\section{Flat-band shift from distributed oxide charge}

\subsection{Premises and sign conventions}

A planar gate stack is described by one coordinate $x$, measured from the gate. The gate occupies $x<0$, the oxide $0<x<t$, and the semiconductor $x>t$. The electric field $E$ is positive when it points from the gate towards the semiconductor. The elementary charge is $q>0$, and all charges denoted by $Q$ or $\sigma$ are charges per unit area. The derivation uses five premises.

\begin{enumerate}
\item The oxide is a linear dielectric with uniform absolute permittivity $\varepsilon_{\mathrm{ox}}$, and all quantities are uniform parallel to the interfaces.
\item The oxide contains a charge density $\rho(x)$ with a finite integral of $|\rho|$. This charge is fixed: it does not change with the gate voltage. A charge sheet at an interface is the limit of a thin charged layer just inside the oxide, so it belongs to $\rho$.
\item The gate is an ideal conductor. Its interior is free of field, and its charge is a sheet $\sigma_G$ at $x=0$.
\item The semiconductor is uniformly doped, and its deep interior is neutral and free of field. Its total charge per area is $\sigma_S$. At flat band the field vanishes throughout the semiconductor, hence $\sigma_S=0$.
\item No current flows through the oxide, so each electrode has a constant Fermi level. The effective work functions of the electrodes, defined below, are the same with and without the oxide charge.
\end{enumerate}

The total oxide charge and the oxide capacitance per area are
\begin{equation}
Q=\int_0^t\rho(x)\,dx,\qquad C_{\mathrm{ox}}=\frac{\varepsilon_{\mathrm{ox}}}{t}.
\label{eq:defs}
\end{equation}

\subsection{Voltage balance of the stack}

The gate voltage $V_G$ is measured relative to the semiconductor bulk. Since an electron has charge $-q$, the two Fermi levels obey
\begin{equation}
E_{F,M}-E_{F,S}=-qV_G .
\label{eq:fermi}
\end{equation}
Let $\psi(x)$ be the electrostatic potential in the oxide, and let $W(x)$ be a reference electron level of the oxide, for instance its conduction-band edge. This level follows the potential, so $W(x)+q\psi(x)$ is constant across the oxide. With the oxide voltage defined as
\begin{equation}
V_{\mathrm{ox}}=\psi(0)-\psi(t)=\int_0^t E(x)\,dx ,
\label{eq:vox}
\end{equation}
it follows that $W(0)-W(t)=-qV_{\mathrm{ox}}$.

The effective work function $\Phi_M$ of the gate is the distance from its Fermi level up to $W(0)$. The effective work function $\Phi_S$ of the semiconductor is the distance from its Fermi level up to $W(t)$ when the bands are flat. Both definitions include the dipole steps at the interfaces. If the potential at the semiconductor surface lies $\psi_s$ above that of the bulk, the electron levels at the surface lie lower by $q\psi_s$, and $W(t)$ moves with them. Therefore
\begin{equation}
W(0)=E_{F,M}+\Phi_M,\qquad W(t)=E_{F,S}+\Phi_S-q\psi_s .
\label{eq:levels}
\end{equation}
Subtracting the second relation from the first and inserting Eq.~\eqref{eq:fermi} gives
\begin{equation}
-qV_{\mathrm{ox}}=-qV_G+\Phi_M-\Phi_S+q\psi_s .
\end{equation}
Division by $-q$ and rearrangement yield the voltage balance
\begin{equation}
V_G=\phi_{ms}+\psi_s+V_{\mathrm{ox}},\qquad \phi_{ms}=\frac{\Phi_M-\Phi_S}{q}.
\label{eq:balance}
\end{equation}

The flat-band voltage $V_{\mathrm{FB}}$ is the value of $V_G$ at which the semiconductor is free of field. Then $\psi_s=0$, and the flat-band voltage is the sum of $\phi_{ms}$ and the oxide voltage that exists in this state. Without oxide charge the field in the oxide is also zero at flat band, because the displacement is continuous at $x=t$ and has no source inside the oxide. The flat-band voltage of the uncharged stack is therefore $\phi_{ms}$. By the fifth premise this term is common to both stacks, and the shift caused by the oxide charge is
\begin{equation}
\Delta V_{\mathrm{FB}}=V_{\mathrm{FB}}-\phi_{ms}=V_{\mathrm{ox}}\big|_{\text{flat band}} .
\label{eq:shiftdef}
\end{equation}
The remaining task is to find the oxide voltage at flat band.

\subsection{Field and potential drop at flat band}

Gauss's law in the oxide reads
\begin{equation}
\varepsilon_{\mathrm{ox}}\frac{dE}{dx}=\rho(x).
\label{eq:gauss}
\end{equation}
At flat band the displacement on the semiconductor side of $x=t$ is zero. Any sheet charge at this interface has been assigned to the oxide, so the displacement just beyond the charged layer is zero as well. Integrating Eq.~\eqref{eq:gauss} from a point $x$ to the semiconductor gives $0-\varepsilon_{\mathrm{ox}}E(x)$ on the left, and hence
\begin{equation}
E(x)=-\frac{1}{\varepsilon_{\mathrm{ox}}}\int_x^t\rho(x')\,dx' .
\label{eq:field}
\end{equation}
The field at $x$ is thus set by the charge between $x$ and the semiconductor. For positive charge it points towards the gate.

Inserting Eq.~\eqref{eq:field} into Eq.~\eqref{eq:vox} gives a double integral over the triangle $0\le x\le x'\le t$. Since $|\rho|$ has a finite integral and the interval is bounded, Fubini's theorem allows the order of integration to be exchanged. For a fixed source position $x'$, the variable $x$ runs from $0$ to $x'$:
\begin{align}
V_{\mathrm{ox}}\big|_{\text{flat band}}
&=-\frac{1}{\varepsilon_{\mathrm{ox}}}\int_0^t dx\int_x^t dx'\,\rho(x')\nonumber\\
&=-\frac{1}{\varepsilon_{\mathrm{ox}}}\int_0^t dx'\,\rho(x')\int_0^{x'}dx .
\label{eq:double}
\end{align}
The inner integral equals $x'$. Renaming the variable and using Eq.~\eqref{eq:shiftdef}, one obtains
\begin{equation}
\boxed{\;\Delta V_{\mathrm{FB}}=-\frac{1}{\varepsilon_{\mathrm{ox}}}\int_0^t x\,\rho(x)\,dx\;}
\label{eq:main}
\end{equation}

The factor $x$ has a direct meaning. A sheet of charge $\sigma$ at $x_0$ produces, at flat band, the field $-\sigma/\varepsilon_{\mathrm{ox}}$ between the gate and the sheet and no field beyond it. The voltage is this field times the distance $x_0$. Equation~\eqref{eq:main} is the sum of such contributions. A sheet at the gate gives no shift, while a sheet at the semiconductor gives $-\sigma t/\varepsilon_{\mathrm{ox}}=-\sigma/C_{\mathrm{ox}}$.

\subsection{The charge centroid}

For $Q\neq0$ the centroid of the oxide charge, measured from the gate, is
\begin{equation}
\bar x=\frac{1}{Q}\int_0^t x\,\rho(x)\,dx .
\label{eq:centroid}
\end{equation}
The integral in Eq.~\eqref{eq:main} is then $\bar xQ$. With $\varepsilon_{\mathrm{ox}}=C_{\mathrm{ox}}t$ from Eq.~\eqref{eq:defs}, the shift becomes
\begin{equation}
\Delta V_{\mathrm{FB}}=-\frac{\bar x}{t}\,\frac{Q}{C_{\mathrm{ox}}}.
\label{eq:centroidshift}
\end{equation}
Two charge distributions with equal $Q$ and equal $\bar x$ therefore give equal shifts in the same oxide, whatever their shapes. If $\rho$ has one sign throughout the oxide, $\bar x$ is a weighted mean of positions between $0$ and $t$, so $0\le\bar x/t\le1$. The magnitude of the shift then cannot exceed $|Q|/C_{\mathrm{ox}}$.

If positive and negative charges cancel, $Q=0$ and the centroid is undefined, but Eq.~\eqref{eq:main} still holds. The integral is then the dipole moment per area, whose value does not depend on the origin of $x$.

For a charge that is concentrated near the semiconductor, the distance $s=t-x$ from that interface is convenient. Its mean is $\bar s=t-\bar x$, and Eq.~\eqref{eq:centroidshift} takes the form
\begin{equation}
\Delta V_{\mathrm{FB}}=-\frac{Q}{C_{\mathrm{ox}}}\left(1-\frac{\bar s}{t}\right).
\label{eq:sform}
\end{equation}

\subsection{Image charges and their relation to the shift}

The same result follows from the charges induced on the electrodes. Let the oxide voltage now be arbitrary. Because the gate interior is free of field, Gauss's law at the gate surface gives $\varepsilon_{\mathrm{ox}}E=\sigma_G$ just outside the gate sheet. Integrating Eq.~\eqref{eq:gauss} from there to $x$ gives
\begin{equation}
E(x)=\frac{1}{\varepsilon_{\mathrm{ox}}}\left[\sigma_G+\int_0^x\rho(x')\,dx'\right].
\label{eq:gatefield}
\end{equation}
This field is integrated across the oxide. In the double integral a source at $x'$ contributes for all $x$ between $x'$ and $t$, which is a length $t-x'$. Hence
\begin{equation}
V_{\mathrm{ox}}=\frac{1}{\varepsilon_{\mathrm{ox}}}\left[t\,\sigma_G+\int_0^t(t-x)\rho(x)\,dx\right]
=\frac{\sigma_G}{C_{\mathrm{ox}}}+\left(1-\frac{\bar x}{t}\right)\frac{Q}{C_{\mathrm{ox}}}.
\end{equation}
Solving for the gate charge gives
\begin{equation}
\sigma_G=C_{\mathrm{ox}}V_{\mathrm{ox}}-\left(1-\frac{\bar x}{t}\right)Q .
\label{eq:sg}
\end{equation}

A Gaussian surface with one face inside the gate and the other deep in the semiconductor has no flux through it. The enclosed charge is therefore zero, $\sigma_G+Q+\sigma_S=0$, and Eq.~\eqref{eq:sg} implies
\begin{equation}
\sigma_S=-C_{\mathrm{ox}}V_{\mathrm{ox}}-\frac{\bar x}{t}\,Q .
\label{eq:ss}
\end{equation}

When the two oxide faces are at equal electrostatic potential, $V_{\mathrm{ox}}=0$. The remaining electrode charges are the image charges of the oxide charge:
\begin{equation}
\sigma_S^{\mathrm{im}}=-\frac{\bar x}{t}\,Q,\qquad
\sigma_G^{\mathrm{im}}=-\left(1-\frac{\bar x}{t}\right)Q .
\label{eq:images}
\end{equation}
Their sum is $-Q$. For charge of one sign, the electrode nearer to the centroid carries the larger share. The condition $V_{\mathrm{ox}}=0$ concerns the faces of the oxide and not the terminals: by Eq.~\eqref{eq:balance} it corresponds to $V_G=\phi_{ms}+\psi_s$.

Flat band is a different state, defined by $\sigma_S=0$. Equation~\eqref{eq:ss} then requires
\begin{equation}
V_{\mathrm{ox}}\big|_{\text{flat band}}=-\frac{\bar x}{t}\,\frac{Q}{C_{\mathrm{ox}}}=\frac{\sigma_S^{\mathrm{im}}}{C_{\mathrm{ox}}},
\label{eq:imageshift}
\end{equation}
which agrees with Eq.~\eqref{eq:centroidshift}. The flat-band shift is thus the oxide voltage that removes the image charge from the semiconductor. In this state Eq.~\eqref{eq:sg} gives $\sigma_G=-Q$: the whole compensating charge resides on the gate.

The argument extends to other values of the band bending. In thermal equilibrium, the charge of a given uniformly doped semiconductor is a function $\sigma_S(\psi_s)$ of its surface potential. Solving Eq.~\eqref{eq:ss} for $V_{\mathrm{ox}}$ and inserting the result into Eq.~\eqref{eq:balance} gives
\begin{equation}
V_G(\psi_s)=\phi_{ms}+\psi_s-\frac{\sigma_S(\psi_s)}{C_{\mathrm{ox}}}-\frac{\bar x}{t}\frac{Q}{C_{\mathrm{ox}}}.
\label{eq:rigid}
\end{equation}
The last term does not contain $\psi_s$. Fixed oxide charge therefore displaces the whole relation between gate voltage and surface potential by $\Delta V_{\mathrm{FB}}$, without changing its shape.

\subsection{Separating charge and centroid by oxide thickness}

One value of the shift fixes the product $\bar xQ$. A variation of the oxide thickness separates the two factors if the density is the same function of the distance $s$ from the semiconductor in every oxide. Let this function be $r(s)=\rho(t-s)$, continuous in $s$. Substituting $x=t-s$ in Eq.~\eqref{eq:main} gives
\begin{equation}
\Delta V_{\mathrm{FB}}(t)=-\frac{1}{\varepsilon_{\mathrm{ox}}}\int_0^t(t-s)\,r(s)\,ds .
\label{eq:thickness}
\end{equation}
By Leibniz's rule, the derivative has a contribution from the upper limit and one from the integrand. The former vanishes because $t-s=0$ at $s=t$. The latter leaves
\begin{equation}
\frac{d\,\Delta V_{\mathrm{FB}}}{dt}=-\frac{1}{\varepsilon_{\mathrm{ox}}}\int_0^t r(s)\,ds=-\frac{Q(t)}{\varepsilon_{\mathrm{ox}}},
\qquad
\frac{d^2\Delta V_{\mathrm{FB}}}{dt^2}=-\frac{r(t)}{\varepsilon_{\mathrm{ox}}}.
\label{eq:slopes}
\end{equation}
The slope gives the total charge. Dividing Eq.~\eqref{eq:centroidshift} by the slope then gives the centroid,
\begin{equation}
\bar x=\frac{\Delta V_{\mathrm{FB}}}{d\,\Delta V_{\mathrm{FB}}/dt},
\end{equation}
provided that $Q(t)\neq0$. The curvature gives the density at the distance $s=t$ from the semiconductor.

\subsection{Exponential profile at the semiconductor interface}

Let trapped charge decay from the semiconductor interface into the oxide with the length $\lambda$:
\begin{equation}
\rho(x)=\rho_0\,e^{-(t-x)/\lambda},\qquad 0\le x\le t .
\label{eq:profile}
\end{equation}
With $s=t-x$ and the abbreviation $u=t/\lambda$, the total charge is
\begin{equation}
Q=\rho_0\int_0^t e^{-s/\lambda}\,ds=\rho_0\lambda\left(1-e^{-u}\right).
\label{eq:qexp}
\end{equation}
The first moment about the semiconductor interface follows by partial integration:
\begin{align}
\int_0^t s\,e^{-s/\lambda}\,ds
&=\left[-\lambda s\,e^{-s/\lambda}\right]_0^t+\lambda\int_0^t e^{-s/\lambda}\,ds\nonumber\\
&=-\lambda t\,e^{-u}+\lambda^2\left(1-e^{-u}\right).
\end{align}
Multiplication by $\rho_0$ and division by Eq.~\eqref{eq:qexp} give the mean distance
\begin{equation}
\bar s=\lambda-\frac{t\,e^{-u}}{1-e^{-u}} .
\end{equation}
The subtracted term accounts for the part of the exponential tail that the finite oxide cuts off. Since $1+e^{-u}/(1-e^{-u})=1/(1-e^{-u})$, the centroid measured from the gate obeys
\begin{equation}
\frac{\bar x}{t}=1-\frac{\bar s}{t}=\frac{1}{1-e^{-u}}-\frac1u .
\label{eq:xexp}
\end{equation}
Equation~\eqref{eq:centroidshift} yields the shift at a given total charge,
\begin{equation}
\Delta V_{\mathrm{FB}}=-\frac{Q}{C_{\mathrm{ox}}}\left[\frac{1}{1-e^{-t/\lambda}}-\frac{\lambda}{t}\right],
\label{eq:vexp}
\end{equation}
or, after insertion of Eq.~\eqref{eq:qexp}, at a given interface density,
\begin{equation}
\Delta V_{\mathrm{FB}}=-\frac{\rho_0\lambda}{\varepsilon_{\mathrm{ox}}}\left[t-\lambda\left(1-e^{-t/\lambda}\right)\right].
\label{eq:vrho}
\end{equation}

Direct integration of the field gives the same expression. Equation~\eqref{eq:field} gives
\begin{equation}
E(x)=-\frac{\rho_0\lambda}{\varepsilon_{\mathrm{ox}}}\left[1-e^{-(t-x)/\lambda}\right],
\end{equation}
and its integral from $0$ to $t$ is Eq.~\eqref{eq:vrho}.

Two limits at fixed $Q$ bound the result. For $\lambda\to0$, $u\to\infty$ and $\bar x/t\to1$, so the charge acts as a sheet at the semiconductor. For $\lambda\to\infty$, $u\to0$, and the expansion $1/(1-e^{-u})=1/u+1/2+O(u)$ gives $\bar x/t\to1/2$, the value for a uniform density. Between these limits,
\begin{equation}
\frac{d}{du}\left(\frac{\bar x}{t}\right)=\frac{1}{u^2}-\frac{1}{4\sinh^2(u/2)}>0 ,
\end{equation}
because $\sinh(u/2)>u/2$ for $u>0$. A shorter decay length at fixed $Q$ and $t$ therefore moves the centroid steadily towards the semiconductor and increases the magnitude of the shift.

\subsection{Numerical illustration: trapped holes near SiC/SiO$_2$}

Consider a model SiO$_2$ layer of thickness $t=$ 50 nm on uniformly doped SiC. Holes are trapped in the oxide with the profile of Eq.~\eqref{eq:profile} and the decay length $\lambda=$ 5 nm, measured from the SiC/SiO$_2$ interface. Each trap is taken to be neutral without its hole, so a trapped hole contributes the charge $+q$. The relative permittivity of the oxide is assumed to be 3.9, and the assumed total number of trapped holes per area is $N_h=$ 1.0 × 10¹² cm$^{-2}$. No property of SiC enters Eq.~\eqref{eq:vexp}; the semiconductor enters through the flat-band condition.

The oxide capacitance is $C_{\mathrm{ox}}=$ 6.91 × 10⁻⁸ F\,cm$^{-2}$. With $Q=qN_h$, the same charge placed entirely at the semiconductor interface would give a shift of −2.32 V. For the distributed charge, $u=$ 10, and Eq.~\eqref{eq:xexp} gives $\bar x/t=$ 0.900, or $\bar x=$ 45.0 nm from the gate.

At equal potential of the two oxide faces, Eq.~\eqref{eq:images} assigns 90.0 percent of the image charge to the semiconductor and 10.0 percent to the gate. The flat-band shift of the model stack follows from Eq.~\eqref{eq:vexp}:
\begin{equation}
\Delta V_{\mathrm{FB}}=-\frac{qN_h}{C_{\mathrm{ox}}}\,\frac{\bar x}{t}.
\end{equation}
Its value is −2.09 V. The trapped holes move the flat-band voltage to a more negative value, and the finite depth of their distribution reduces the magnitude of the shift by 0.232 V relative to an interface sheet of equal charge.

The magnitude of the shift falls steadily from the value for an interface sheet towards half that value, the limit of a uniform density, as the decay length grows. The plot shows Eq.~\eqref{eq:vexp} as a function of $\lambda$, with $t=$ 50 nm, $N_h=$ 1.0 × 10¹² cm$^{-2}$ and a relative permittivity of 3.9 held fixed. The vertical line marks the decay length of the model stack, $\lambda=$ 5 nm.

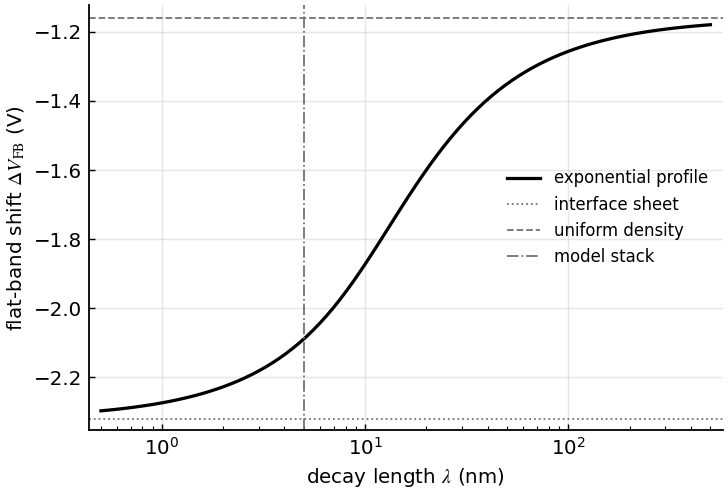

